# The ground-to-excited derivative coupling: comments on the force form in a Gaussian basis

The attempt in steps (W1) to (W3) below is **wrong**. It evaluates the force form of the coupling with orbitals from a finite, atom-centred Gaussian basis and leaves out the Pulay terms.

## Premises

**On the symbols.** Atomic units are used, and spin orbitals are real. The indices $i,j,k$ label occupied orbitals, $a,b$ virtual ones, and $p,q,t,u$ either kind. With $\partial=\partial/\partial\xi$ for a nuclear coordinate $\xi$, the coupling is $d=\langle0|\partial n\rangle$. The three Cartesian coordinates of nucleus $A$ give the vector $\mathbf d^A=\langle0|\nabla_A n\rangle$. The excitation energy $\omega=E_n-E_0$ is positive.

**On the Casida vector.** The ground state is a self-consistent Kohn–Sham determinant, and the functional is adiabatic with a multiplicative potential. The excitation obeys

$$(\Delta+2\Gamma)(X+Y)=\omega(X-Y),\qquad \Delta(X-Y)=\omega(X+Y),\tag{1}$$

with $(X+Y)\cdot(X-Y)=1$. Here $\Delta$ is diagonal with entries $\varepsilon_a-\varepsilon_i$, and $\Gamma_{pq,tu}$ is the element of the Hartree-exchange-correlation kernel between $\phi_p\phi_q$ and $\phi_t\phi_u$. The transition density, summed over spin, is $\rho_{0n}=\sum_{ia}(X+Y)_{ia}\phi_i\phi_a$.

**On the model of H₃.** Three protons lie in the $xy$ plane at

$$\mathbf R_A=\frac{L}{\sqrt3}(\cos\beta_A,\ \sin\beta_A)+\frac{Q}{\sqrt3}\big(\cos(\theta-\beta_A),\ \sin(\theta-\beta_A)\big),$$

where $\beta_A=2\pi(A-1)/3$. The Jahn–Teller coordinates are $Q_1=Q\cos\theta$ and $Q_2=Q\sin\theta$. At $Q=0$ the triangle is equilateral, with an assumed side $L$ of 2 bohr. Each proton carries one normalised Gaussian $\chi_A\propto e^{-\alpha|\mathbf r-\mathbf R_A|^2}$ with an assumed exponent $\alpha$ of 0.4 bohr⁻².

The model's Hartree-exchange-correlation functional is assumed to be zero, so its three electrons move independently in $h=-\tfrac12\nabla^2+v_{en}$. All numbers below belong to this model; the mended derivation keeps a general kernel. The integrals are

$$S_{AB}=e^{-\alpha R_{AB}^2/2},\qquad h_{AB}=S_{AB}\Big[\frac\alpha2\big(3-\alpha R_{AB}^2\big)-\sum_C W\big(|\mathbf P_{AB}-\mathbf R_C|\big)\Big],\tag{2}$$

where $R_{AB}$ is the distance between two centres, $\mathbf P_{AB}$ is their midpoint, and $W(D)=\operatorname{erf}(\sqrt{2\alpha}\,D)/D$.

**On the intersection.** At $Q=0$ write $s=S_{12}$, $h_d=h_{11}$ and $h_o=h_{12}$. The totally symmetric orbital lies lowest and holds two electrons. The third electron enters the pair

$$e_1=\frac{2\chi_1-\chi_2-\chi_3}{\sqrt{6(1-s)}},\qquad e_2=\frac{\chi_3-\chi_2}{\sqrt{2(1-s)}},$$

of energy $\varepsilon_e=(h_d-h_o)/(1-s)$. The symmetry of the triangle fixes the first-order splitting matrix of this pair as

$$\lambda Q\begin{pmatrix}-\cos\theta&\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}.\tag{3}$$

The slope $\lambda$, obtained in (11), is 0.178 hartree/bohr. The lower and upper eigenvectors, which also fix the signs of all couplings, are

$$\phi_i=e_1\cos\frac\theta2-e_2\sin\frac\theta2,\qquad \phi_a=e_1\sin\frac\theta2+e_2\cos\frac\theta2.\tag{4}$$

The excitation studied is $i\to a$. It has $X=1$, $Y=0$ and, to leading order in $Q$, $\omega=2\lambda Q$.

## The wrong attempt

**First step (wrong).** Treat the computed states as eigenstates of the electronic Hamiltonian. Differentiate $H|n\rangle=E_n|n\rangle$ and project on $\langle0|$:

$$\omega\,d=\langle0|\partial H|n\rangle.\tag{W1}$$

**Second step.** The nuclear repulsion drops out between orthogonal states. What remains of $\partial H$ is the multiplicative operator $\partial v_{en}$, which gives the force form

$$d^F=\frac1\omega\int\rho_{0n}\,\partial v_{en}\,d^3r.\tag{W2}$$

**Third step.** Insert the Gaussian orbitals. The matrix $V_{AB}=\langle\chi_A|\partial v_{en}|\chi_B\rangle$ follows from (2) by moving the $\mathbf R_C$ while the Gaussians stay in place.

Take $\xi=Q_1$ at $Q=0$. Protons 2 and 3 each approach their midpoint at rate $1/2$. Proton 1 recedes from that point at rate $1/\sqrt3$, starting from the distance $m=\sqrt3L/2$. Seen from site 2, proton 1 recedes as fast as proton 3 approaches. Hence

$$V_{22}=V_{33}=0,\qquad V_{23}=s\big[W'(L/2)-W'(m)/\sqrt3\big].$$

By symmetry the force matrix in the pair has the pattern (3), with a slope $\lambda_F=\langle e_2|V|e_2\rangle=(V_{22}-V_{23})/(1-s)$, that is,

$$\lambda_F=\frac{s}{1-s}\Big[\frac{W'(m)}{\sqrt3}-W'(L/2)\Big].$$

Its value is 0.150 hartree/bohr. The $\theta$ derivative of that pattern has the element $\lambda_FQ$ between the orbitals (4). Division by $2\lambda Q$ gives the coupling for $\xi=\theta$ as $Q\to0$:

$$d^F_\theta=\frac\kappa2,\qquad \kappa=\frac{\lambda_F}{\lambda}.\qquad\textbf{(wrong)}\tag{W3}$$

The wrong answer is therefore $d^F_\theta=$ 0.422.

## The symptom

**The loop does not close.** Direct differentiation of (4) gives $\langle\phi_i|\partial_\theta\phi_a\rangle=1/2$, whatever the value of $\lambda$. The motion of the Gaussians and the admixture of the lowest orbital add terms of order $Q$. On a shrinking circle around the intersection,

$$\oint d_\theta\,d\theta\to\pi,$$

which is the rotation that returns each orbital of (4) with its sign reversed. The attempt gives 0.843 times $\pi$. A rotation through that angle turns each state into a mixture of both, although the nuclei are back where they started.

**A rigid translation acquires a divergent coupling.** Move all three protons along $y$. The orbital coefficients do not change, so each orbital is carried along and

$$\sum_A d^A_y=-\langle\phi_i|\nabla_y|\phi_a\rangle.$$

This quantity is bounded, and it vanishes as $Q\to0$. The reason is that an antisymmetric matrix in the pair $e_1,e_2$ is unchanged by a threefold rotation, whereas a nonzero vector in the plane is turned.

For the same translation at $Q=0$, the force matrix has $V_{22}=-V_{33}=\tfrac32W'(L)$ and $V_{12}=-V_{13}=\tfrac{\sqrt3}{2}sW'(m)$. At $\theta=0$ and to leading order, the attempt thus predicts

$$\sum_A d^{F,A}_y=\frac{f}{2\lambda Q},\qquad f=\langle e_1|V|e_2\rangle=\frac{\tfrac{\sqrt3}{2}W'(L)-sW'(m)}{1-s},\tag{W4}$$

with $f=$ −0.135 hartree/bohr. A sum that must go to zero diverges instead.

## The faulty line

**Beside (W1).** This line uses the eigenvalue equation as an identity between functions. A basis-set orbital satisfies just its projection on the basis. In the model, the residual $r_p=(h-\varepsilon_p)\phi_p$ is orthogonal to the three Gaussians without being zero.

Differentiate $\langle\phi_i|h|\phi_a\rangle=0$, insert $h\phi_p=\varepsilon_p\phi_p+r_p$, and use $\langle\partial\phi_i|\phi_a\rangle=-\langle\phi_i|\partial\phi_a\rangle$. The line should have read

$$\omega\,d=\langle\phi_i|\partial v_{en}|\phi_a\rangle+\langle\partial\phi_i|r_a\rangle+\langle r_i|\partial\phi_a\rangle.\tag{5}$$

The last two terms vanish if the basis is complete, or if the derivatives of the basis functions lie within its span. The derivative of an s Gaussian with respect to its centre is a p Gaussian, so neither condition holds here. These terms are divided by the same small $\omega$ as the force term.

## The mended derivation

**On the starting point.** In linear response, a one-particle operator $O$ has the transition element $\sum_{ia}(X_{ia}O_{ia}+Y_{ia}O_{ai})$. The nuclear derivative acts on the determinant through the antisymmetric elements $\langle\phi_p|\partial\phi_q\rangle$. The linear-response coupling is accordingly defined as

$$d=\sum_{ia}(X-Y)_{ia}\langle\phi_i|\partial\phi_a\rangle=-\sum_{ia}(X-Y)_{ia}\langle\phi_a|\partial\phi_i\rangle.\tag{6}$$

**On the two ways an orbital changes.** Let a superscript $\xi$ denote a derivative at frozen orbital coefficients, with the basis functions following their nuclei. Then

$$\partial\phi_q=\phi_q^\xi+\sum_pU_{pq}\phi_p,\qquad T_{pq}=\langle\phi_p|\phi_q^\xi\rangle,\qquad S^\xi_{pq}=T_{pq}+T_{qp}.$$

Orthonormality requires $U_{pq}+U_{qp}=-S^\xi_{pq}$. The change of the coefficients therefore alters the density by

$$2\sum_{jb}U_{bj}\phi_b\phi_j-\sum_{jk}S^\xi_{jk}\phi_j\phi_k.$$

**On the equation that may be differentiated.** For the Kohn–Sham operator $F$, the condition $F_{ai}=0$ holds at every geometry in the finite basis. In its derivative, the coefficients of the two orbitals contribute

$$\varepsilon_aU_{ai}+\varepsilon_iU_{ia}=(\varepsilon_a-\varepsilon_i)U_{ai}-\varepsilon_iS^\xi_{ai},$$

and the density change above contributes through the kernel. Collecting terms gives

$$(\Delta+2\Gamma)U=-B,\qquad B_{ai}=F^\xi_{ai}-\varepsilon_iS^\xi_{ai}-\sum_{jk}\Gamma_{ai,jk}S^\xi_{jk}.\tag{7}$$

The term $F^\xi_{ai}$ contains $\langle\phi_a|\partial v_{en}|\phi_i\rangle$ together with the motion of the basis functions, both in the two orbitals and in the density that builds $F$.

**On eliminating $U$.** The matrix $\Delta+2\Gamma$ is symmetric, so (1) and (7) give $(X-Y)\cdot U=-(X+Y)\cdot B/\omega$. Since $\langle\phi_a|\partial\phi_i\rangle=U_{ai}+T_{ai}$, equation (6) becomes

$$\boxed{\,d=\frac1\omega\sum_{ia}(X+Y)_{ia}B_{ai}-\sum_{ia}(X-Y)_{ia}T_{ai}\,}\tag{8}$$

The $\partial v_{en}$ part of $B$ reproduces (W2). Everything else in (8) is the Pulay correction.

**On recovering the force form.** Equation (6) depends on the orbitals and not on the functions chosen to expand them, so a complete basis may be taken independent of the nuclei. Then $T=S^\xi=0$, and (8) reduces to

$$\mathbf d^A=\frac1\omega\int\rho_{0n}\nabla_Av_{en}\,d^3r.$$

**On the sum over nuclei.** A rigid translation leaves every integral in an atom-centred basis unchanged, so $B=0$. The second term of (8) gives

$$\sum_A\mathbf d^A=-\sum_{ia}(X-Y)_{ia}\langle\phi_i|\nabla|\phi_a\rangle.\tag{9}$$

In a complete basis, $[F,\mathbf r]=-\nabla$ implies $\langle\phi_i|\nabla|\phi_a\rangle=(\varepsilon_a-\varepsilon_i)\langle\phi_i|\mathbf r|\phi_a\rangle$. The second equation of (1) then yields

$$\sum_A\mathbf d^A=-\omega\int\rho_{0n}\,\mathbf r\,d^3r,\tag{10}$$

which is nonzero for a bright state.

Define the translation-corrected coupling, the form with electron translation factors, by replacing $T_{ai}$ in (8) with its symmetric part $S^\xi_{ai}/2$. Its sum over nuclei vanishes, because $S^\xi=0$ for a translation. In the model this replacement is a bounded change, so it cannot remove the divergence in (W4).

**On pseudopotentials.** A nonlocal term $V_{nl}$ in $F$ adds to $F^\xi_{ai}$ the derivative of $\langle\phi_a|V_{nl}|\phi_i\rangle$ at frozen coefficients,

$$\langle\phi_a|\partial V_{nl}|\phi_i\rangle+\langle\phi_a^\xi|V_{nl}|\phi_i\rangle+\langle\phi_a|V_{nl}|\phi_i^\xi\rangle,$$

and (8) holds as written. The last two terms come from the motion of the basis functions. The first involves $\phi_a(\mathbf r)\phi_i(\mathbf r')$ at two points, which $\rho_{0n}$ does not supply, so (W2) misses it even in a complete basis. The commutator behind (10) also gains the term $[V_{nl},\mathbf r]$.

## The size of the error in H₃

**On the true slope.** Take $\xi=Q_1$ at $Q=0$ again, now with the Gaussians moving. The distance $R_{23}$ shrinks at rate 1, the other two sides grow at rate $1/2$, and $m$ grows at rate $\sqrt3/2$. Equation (2) gives

$$h^\xi_{22}=\tfrac12W'(L),\qquad S^\xi_{23}=\alpha Ls,$$

$$h^\xi_{23}=\alpha Lh_o+s\Big[\alpha^2L+W'(L/2)-\tfrac{\sqrt3}{2}W'(m)\Big].$$

First-order perturbation theory splits the pair through the matrix $h^\xi-\varepsilon_eS^\xi$, so

$$\lambda=\frac{h^\xi_{22}-h^\xi_{23}+\varepsilon_eS^\xi_{23}}{1-s}.\tag{11}$$

With $\Gamma=0$ and $Q\to0$, the same matrix is $B$ in (7). Equation (8) therefore gives $d_\theta=\lambda Q/(2\lambda Q)=1/2$, and the loop closes. The attempt took its denominator from moving Gaussians and its numerator from stationary ones.

**On the missing part.** The omitted slope $\lambda-\lambda_F$ is 0.0280 hartree/bohr. As $Q\to0$, the force form underestimates the angular coupling by 15.7% and its square by 28.9%. The loop angle falls short by 28.3 degrees. Per unit length along the circle, the absolute error is $(1-\kappa)/(2Q)$, which grows without bound towards the intersection.

**At finite distortion.** The table uses the orbitals of the full three-function eigenproblem at $\theta=0$, where $Q_2$ runs along the circle. Couplings are in bohr⁻¹.

| Quantity | $Q=$ 0.1 bohr | $Q=$ 0.01 bohr |
|---|---|---|
| $\omega$ in hartree | 0.0353 | 0.00356 |
| Coupling along $Q_2$, force form (wrong) | 4.16 | 42.1 |
| Coupling along $Q_2$, from (8) | 5.15 | 50.1 |
| $\sum_Ad^A_y$, force form (wrong) | −3.71 | −37.8 |
| $\sum_Ad^A_y$, from (9) | −0.0216 | −0.00235 |
| Right side of (10), $y$ component | −0.0183 | −0.00204 |

The last two rows differ because (10) needs a complete basis; the identity that a finite basis must satisfy is (9).

For an independent check at the larger distortion, displace the nuclei by $\delta=$ 0.0001 bohr along $Q_2$ and diagonalise again. The overlap quotient $\langle\phi_i(0)|\phi_a(\delta)\rangle/\delta$ is 5.1456 bohr⁻¹. Equation (8) gives 5.1456 bohr⁻¹, and the force form gives 4.1554 bohr⁻¹.

**On the choice of exponent.** With assumed exponents of 0.3 and 0.5 bohr⁻², the ratio $\kappa$ becomes 0.923 and 0.744. The loop angle $\kappa\pi$ of the force form thus changes with the basis, while (8) gives $\pi$ for each of these exponents.

Integrating (W3) around the intersection gives the loop angle $\kappa\pi$, plotted here in units of $\pi$ against the exponent $\alpha$ for $L=$ 2 bohr and $Q\to0$. The force form falls further below the value $\pi$ from (8) as the Gaussians become tighter. The vertical line marks the model's exponent of 0.4 bohr⁻², where $\kappa=$ 0.843.

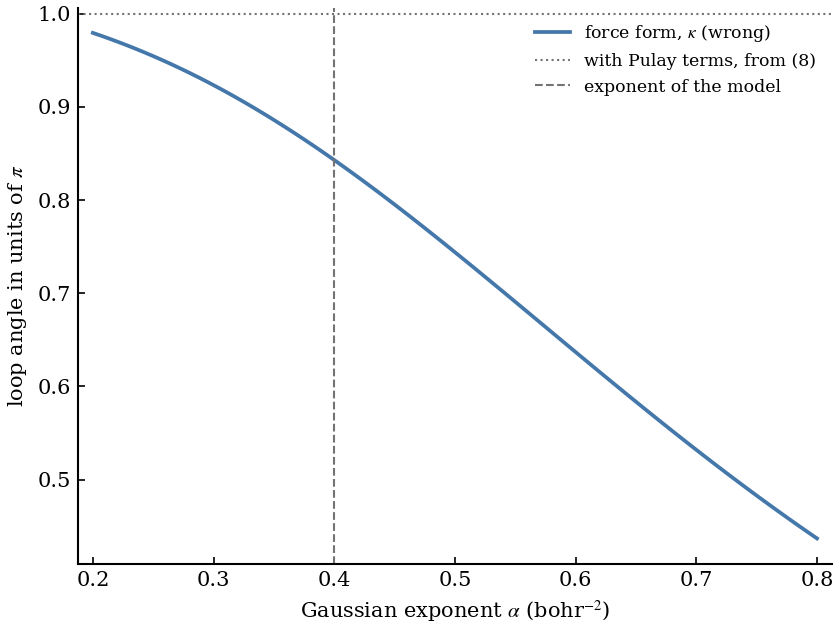

